# Apparent shift of a mark with a tilted groove floor

A tilted floor moves the position read from the first diffraction orders, even when both groove walls stay where they are. For a groove filling half the pitch $p$, with centre depth $d$ and small floor slope $s$, I find

$$X=\frac{s\,p^2}{2\pi\lambda}\cot\!\left(\frac{2\pi d}{\lambda}\right).$$

I derive this twice: first from the phases of the two orders, then from the displacement of an intensity maximum in the image.

## Model and conventions

I put $x=0$ midway between the walls of one groove. The groove occupies $|x|<p/4$ and the land fills the rest of the period. Depth is positive into the mark, and the floor lies at

$$h(x)=d+s\,x ,$$

so $s>0$ means that the floor is deeper on the $+x$ side. A positive $X$ is an apparent displacement towards $+x$.

Light of vacuum wavelength $\lambda$ arrives at normal incidence, and the groove is filled with air of index 1. Land and floor have the same reflection coefficient, which I divide out. With time dependence $e^{-i\omega t}$, the round trip into the groove adds the phase $4\pi h/\lambda$. The scalar reflectance is therefore

$$r(x)=\begin{cases}e^{4\pi i(d+sx)/\lambda}, & |x|<p/4,\\ 1, & p/4<|x|<p/2,\end{cases}$$

repeated with period $p$. I use the abbreviations

$$q=\frac{2\pi}{p},\qquad \varphi=\frac{4\pi d}{\lambda},\qquad \varepsilon=\frac{2sp}{\lambda}.$$

With these, the tilt phase is $4\pi sx/\lambda=\varepsilon qx$. The sensor accepts the orders $+1$ and $-1$ with equal weight and blocks all others. I call a depth dead when a flat floor sends no light into these two orders.

## Route 1: phases of the two orders

**Amplitudes.** I define the amplitude of order $m=\pm1$ as

$$A_m=\frac1p\int_{-p/2}^{p/2} r(x)\,e^{-imqx}\,dx .$$

The integral of $e^{-imqx}$ over a whole period is zero. The land part is therefore minus the same integral over the groove width:

$$\frac1p\int_{\rm land}e^{-imqx}dx=-\frac1p\int_{-p/4}^{p/4}e^{-imqx}dx=-\frac1\pi .$$

For the floor I integrate the tilted phase without expanding it. For $|\varepsilon|<1$,

$$\frac1p\int_{-p/4}^{p/4}e^{i(\varepsilon-m)qx}dx
=\frac{2\sin[(m-\varepsilon)\pi/2]}{pq\,(m-\varepsilon)}
=\frac{1}{\pi}\,\frac{\cos(\pi\varepsilon/2)}{1-m\varepsilon}.$$

The last step uses $pq=2\pi$ and $m=\pm1$. Together,

$$A_m=\frac1\pi\left[e^{i\varphi}\,\frac{\cos(\pi\varepsilon/2)}{1-m\varepsilon}-1\right].$$

The tilt thus makes the floor contribution stronger in one order and weaker in the other. Adding the fixed land contribution turns this imbalance into a phase difference whenever the two contributions are not collinear in the complex plane.

**Position reading.** The two orders form the fringe

$$\left|A_1e^{iqX}+A_{-1}e^{-iqX}\right|^2=|A_1|^2+|A_{-1}|^2+2|A_1A_{-1}|\cos\!\left[2qX+\arg(A_1A_{-1}^*)\right].$$

Its maximum lies at

$$X=-\frac{1}{2q}\arg(A_1A_{-1}^*),$$

up to multiples of $p/2$. I take the branch that goes to zero with the slope. A true displacement $x_0$ multiplies $A_m$ by $e^{-imqx_0}$ and adds $x_0$ to this reading, which confirms the sign.

**Small slope.** Since $\cos(\pi\varepsilon/2)=1+O(\varepsilon^2)$,

$$A_m=\frac{e^{i\varphi}-1}{\pi}\,(1+mz)+O(\varepsilon^2),\qquad
z=\frac{\varepsilon e^{i\varphi}}{e^{i\varphi}-1}.$$

Taking $e^{i\varphi/2}$ out of numerator and denominator gives

$$z=\frac{\varepsilon e^{i\varphi/2}}{2i\sin(\varphi/2)}=\frac{\varepsilon}{2}-\frac{i\varepsilon}{2}\cot\frac{\varphi}{2}.$$

For $|z|\ll1$ the phase of $1+mz$ is $m\,{\rm Im}\,z$ to first order. Hence

$$\arg(A_1A_{-1}^*)=2\,{\rm Im}\,z=-\varepsilon\cot\frac{\varphi}{2},$$

and

$$X=\frac{\varepsilon}{2q}\cot\frac{\varphi}{2}
=\frac{s\,p^2}{2\pi\lambda}\cot\!\left(\frac{2\pi d}{\lambda}\right).$$

The real part of $z$ gives $|A_1|/|A_{-1}|=1+\varepsilon$ to first order. The amplitude imbalance therefore keeps a record of the tilt even at a depth where the linear position error is zero.

## Route 2: displacement of an image maximum

Here I work in the image plane, without order amplitudes or their phases. I treat the tilt as a small source added to a symmetric mark and ask how far the intensity maximum moves.

**Image kernel.** Two equal, narrow pupil openings at spatial frequencies $\pm1/p$ have the coherent response $2\cos q(X-x)$. At unit magnification, with image coordinates referred back to the mark, the field averaged over one period is

$$u(X)=\frac1p\int_{-p/2}^{p/2}r(x)\,2\cos q(X-x)\,dx .$$

**Flat floor.** The kernel integrates to zero over a period, so I may subtract the land value 1 from $r$ everywhere. What remains is $e^{i\varphi}-1$ inside the groove:

$$u_0(X)=\frac{e^{i\varphi}-1}{p}\int_{-p/4}^{p/4}2\cos q(X-x)\,dx
=\frac{2}{\pi}(e^{i\varphi}-1)\cos qX .$$

Its intensity is

$$I_0(X)=\frac{16}{\pi^2}\sin^2\frac{\varphi}{2}\,\cos^2qX .$$

Away from a dead depth this has a maximum at $X=0$, with curvature

$$I_0''(0)=-\frac{32q^2}{\pi^2}\sin^2\frac{\varphi}{2}.$$

**Source due to the tilt.** To first order in the slope, the floor reflectance changes by $i\varepsilon qx\,e^{i\varphi}$. I pair the strips at $x$ and $-x$, whose changes are equal and opposite. Their kernels combine as

$$2\cos q(X-x)-2\cos q(X+x)=4\sin qX\sin qx .$$

The added field is then

$$\delta u(X)=\frac{4i\varepsilon q\,e^{i\varphi}}{p}\sin qX\int_0^{p/4}x\sin qx\,dx .$$

Integration by parts gives

$$\int_0^{p/4}x\sin qx\,dx=\left[-\frac{x\cos qx}{q}+\frac{\sin qx}{q^2}\right]_0^{p/4}=\frac1{q^2},$$

so that

$$\delta u(X)=\frac{2i\varepsilon}{\pi}e^{i\varphi}\sin qX .$$

**Moving the maximum.** The first-order change of intensity is

$$I_1(X)=2\,{\rm Re}(u_0^*\delta u)
=\frac{8\varepsilon}{\pi^2}\,{\rm Re}\!\left[i(1-e^{i\varphi})\right]\sin qX\cos qX
=\frac{8\varepsilon}{\pi^2}\sin\varphi\,\sin qX\cos qX .$$

Its slope at the old maximum is $I_1'(0)=8\varepsilon q\sin\varphi/\pi^2$. The new maximum satisfies $I_0''(0)X+I_1'(0)=0$ to first order. Therefore

$$X=-\frac{I_1'(0)}{I_0''(0)}
=\frac{\varepsilon\sin\varphi}{4q\sin^2(\varphi/2)}
=\frac{\varepsilon}{2q}\cot\frac{\varphi}{2}.$$

Inserting $\varepsilon$, $q$ and $\varphi$ gives

$$X=\frac{s\,p^2}{2\pi\lambda}\cot\!\left(\frac{2\pi d}{\lambda}\right),$$

with the same sign and factor as before.

## Zero, divergence and shallow limit

The linear error vanishes at $d=\lambda/4$ and at every odd multiple of it. There the land and floor contributions are collinear, and a small change in the length of one does not turn their sum.

The formula diverges at $d=n\lambda/2$, with $n=0,1,2,\ldots$. These are the dead depths, where $e^{i\varphi}=1$. The expression for $A_m$ before linearisation shows what replaces the divergence. At a dead depth,

$$\pi A_{\pm1}=\frac{\cos(\pi\varepsilon/2)-1\pm\varepsilon}{1\mp\varepsilon}.$$

For $0<\varepsilon<1$, concavity of the cosine gives $\cos(\pi\varepsilon/2)>1-\varepsilon$. Thus $A_1>0$ and $A_{-1}<0$; reversing the slope exchanges the signs. The phase difference is $\pi$, and the maximum sits at $\pm p/4$, two positions that are equivalent modulo $p/2$. The reading is finite.

For $d\ll\lambda$, $\cot(2\pi d/\lambda)\to\lambda/(2\pi d)$, and

$$X\to\frac{s\,p^2}{4\pi^2d}.$$

The wavelength drops out, and the error grows as the remaining depth shrinks.

## Polished mark at 850 nm

I take the residual depth of 30 nm as the depth at the groove centre. For the model mark I assume a pitch of 8000 nm and a floor slope of 10⁻⁴. The floor height then differs by 0.400 nm between the two walls.

| Quantity | Value |
|---|---:|
| $\varepsilon$ | 0.00188 |
| $\lvert z\rvert$ | 0.00428 |
| $\cot(2\pi d/\lambda)$ | 4.44 |
| Shift from the linear formula | 5.31 nm |
| Shift from the order integrals without linearisation | 5.31 nm |
| Shift from the shallow limit | 5.40 nm |

The shift is positive, so the mark appears displaced towards the deeper side of its floor.

To isolate the effect of lost depth, I compare with an assumed depth of 150 nm before polishing and keep the same slope. The linear shift would then be 0.597 nm. Polishing to the residual depth raises it by a factor of 8.91, although the tilt itself has not changed.

The linear shift changes sign at $d=\lambda/4$, whereas its shallow limit stays positive at every depth. Both are plotted against the centre depth $d$, with the wavelength held at 850 nm, the pitch at 8000 nm and the floor slope at 10⁻⁴. The two curves nearly coincide at the residual depth but are clearly separated at the depth before polishing.

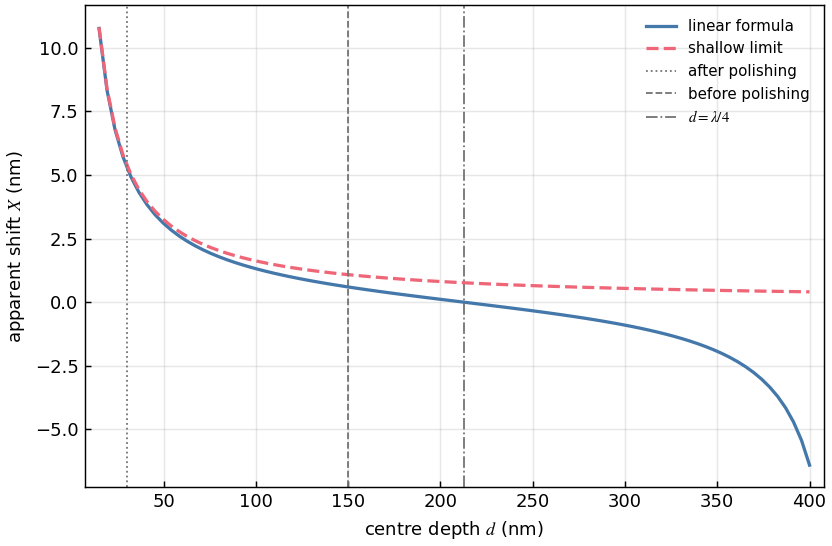

For this wavelength the first zero lies at a depth of 212.5 nm and the first nonzero dead depth at 425.0 nm.

## What each route assumes

**Shared premises.** Both routes use the scalar reflectance above: normal incidence, an air-filled groove of half duty, equal reflection coefficients on land and floor, and a phase set by the local depth. Both use coherent, equally weighted first orders and measure position from the midpoint between the walls.

**Route 1** assumes that position is read from the relative phase of the two orders. Its amplitudes hold for any slope with $|\varepsilon|<1$ within the scalar model. The final formula also needs

$$|z|=\frac{|\varepsilon|}{2|\sin(\varphi/2)|}\ll1 .$$

**Route 2** assumes that position is read from the maximum of the filtered image. It expands the floor phase from the start, which needs $\pi|\varepsilon|/2\ll1$ at the walls. It also needs the added field to be small beside the flat-floor field, which again requires $|\varepsilon|\ll2|\sin(\varphi/2)|$. The curvature $I_0''(0)$ must not vanish, so the dead depths are excluded.